PLANAR ITINERANT OSCILLATOR: LIMITS AND SCALING

Student: Five parameters, and you promise me a short story?

Lecturer: Three suffice. A dipole (inertia I₁, angle θ) is bound harmonically, with frequency ω₀, to a cage (inertia I₂, angle ψ) that feels friction I₂β and the matching white thermal noise. The inputs I₁, I₂, ω₀, β and kT contain two independent dimensions, inertia and time. That leaves

r = I₁/I₂, b = β/ω₀, ε = kT/(I₁ω₀²).

Measure time in 1/ω₀ and put x = θ − ψ, u = dθ/dt, v = dψ/dt:

du/dt = −x, dv/dt = −bv + rx + noise, dx/dt = u − v.

At equilibrium ⟨u²⟩ = ε, and u is uncorrelated with v and x at equal times. Correlate with u(0), divide by ε and take Laplace transforms U, V, X:

pU − 1 = −X, (p + b)V = rX, pX = U − V.

Eliminating V and X gives

U = g(p) = (p² + bp + r)/(p³ + bp² + (1 + r)p + b).

Student: Where does temperature enter the relaxation?

Lecturer: The angle is Gaussian, so C(t) = ⟨cos Δθ⟩ = exp(−εm), where εm = ⟨Δθ²⟩/2 and m has transform g/p². For small p,

g = r/b + [1 − r(1 + r)/b²]p + …

so at late times m → rt/b + 1 − r(1 + r)/b². The slope gives the Debye time, in ordinary units

τ_D = I₂β/(kT), or ω₀τ_D = b/(rε).

Student: Then less friction means faster relaxation, without bound. I don't believe it.

Lecturer: Rightly. Let τ_A be the area under C(t), and κ = εr(1 + r)/b². At fixed r and b, the constant in m gives, for small ε,

τ_A = τ_D[1 + κ − ε + O(ε²)].

The κ term grows as friction falls. To follow it, let ε → 0 at fixed κ, so b shrinks as √ε. For p of order b, g → r/[(1 + r)p + b]: dipole and cage turn together, with damping rate γ = b/(1 + r). Then

εm = κ(γt − 1 + e^(−γt)).

For large κ, expand the exponent to third order in γt and integrate. In ordinary units,

τ_A = √[π(I₁ + I₂)/(2kT)] + I₂β/(3kT) + …

Free rotation sets the floor. The crossover is κ = 1, or β = ω₀√[εr(1 + r)].

How does the area time escape the Debye law as friction falls? The plot shows τ_A for ε → 0 at fixed κ, divided by the free-rotation floor, against 1/√κ, which is proportional to β when r, ε and ω₀ are held fixed. Towards low friction the Debye line runs down to zero, while τ_A bends away from it and approaches the floor.

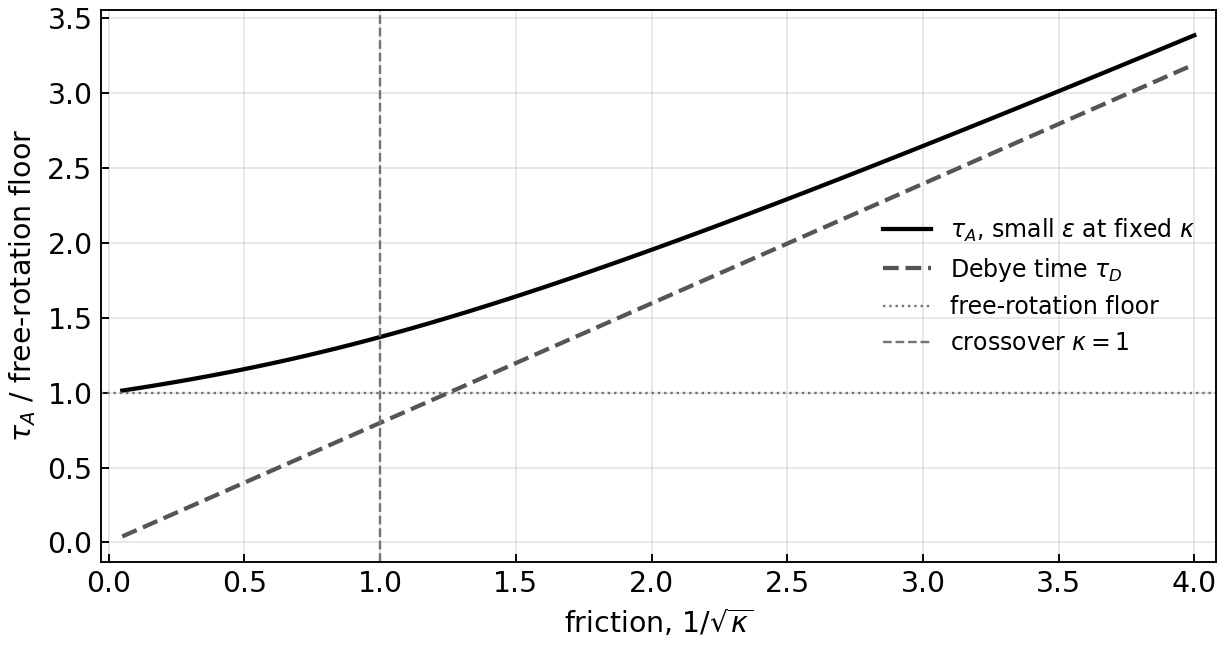

Student: And the librational peak sits at √(ω₀² + W²), with W² = rω₀²?

Lecturer: For weak friction. Take independent dipoles, χ = χ′ − iχ″ and χ(ω)/χ(0) = 1 − iωC̃(iω), where C̃ is the transform of C. To first order in ε at fixed nonzero ω, the absorption ωχ″/χ(0) is proportional to Re g(iy), with y = ω/ω₀. Multiplying out,

Re g(iy) = br/[b²(1 − y²)² + y²(1 + r − y²)²].

Minimise the denominator over z = y²:

2b²(z − 1) + (1 + r − z)(1 + r − 3z) = 0.

The left side is an upward parabola in z. For 0 < r < 2 it is negative at z = 1 and positive at z = 1 + r. Its larger root, the absorption peak, therefore lies between ω₀ and √(ω₀² + W²) at every friction.

Student: Which end wins?

Lecturer: Expand the root:

b → 0: z = 1 + r − b²r/(1 + r)
b → ∞: z = 1 + r(2 − r)/(2b²)
r → 0: z = 1 + r/(1 + b²)
r → ∞: z = 1 + r − b² + O(1/r)

Strong friction holds the cage still, and the dipole librates at ω₀. Inserting the midpoint z = 1 + r/2 gives the friction crossover b² = 1 + r/4. In r, the two terms of 1 + r are equal at r = 1, where the inertias match.

Student: You skipped large ε.

Lecturer: There C decays while m = t²/2 − t⁴/24 + …, which gives

ω₀τ_A = √(π/(2ε))[1 + 1/(8ε) + …].

But equipartition gives ⟨x²⟩ = ε. If the harmonic bond is the small-angle form of a cosine well, its premise requires ε ≪ 1, so this limit belongs to the linear equations alone.

Student: Numbers for liquid methyl chloride, then.

Lecturer: For a planar model of such a liquid, at 230 K. Assumed are I₁ = 40 amu Å², I₂ = 200 amu Å², ω₀ = 10¹³ s⁻¹ and β = 4 × 10¹² s⁻¹. The results are the model's:

r = 0.200, b = 0.400, ε = 0.0478, κ = 0.0717
Debye time τ_D: 4.18 ps
Area time τ_A, with first corrections: 4.28 ps
Free-rotation floor: 1.40 ps
Absorption peak ω/(2π): 1.73 THz
Its bounds: 1.59 and 1.74 THz
Inertial crossover: β = 1.07 × 10¹² s⁻¹
Librational crossover: β = 1.02 × 10¹³ s⁻¹

Student: So β lies between the crossovers: Debye relaxation, yet a peak nearer the weak-friction end.

Lecturer: Yes. One friction constant, two different thresholds.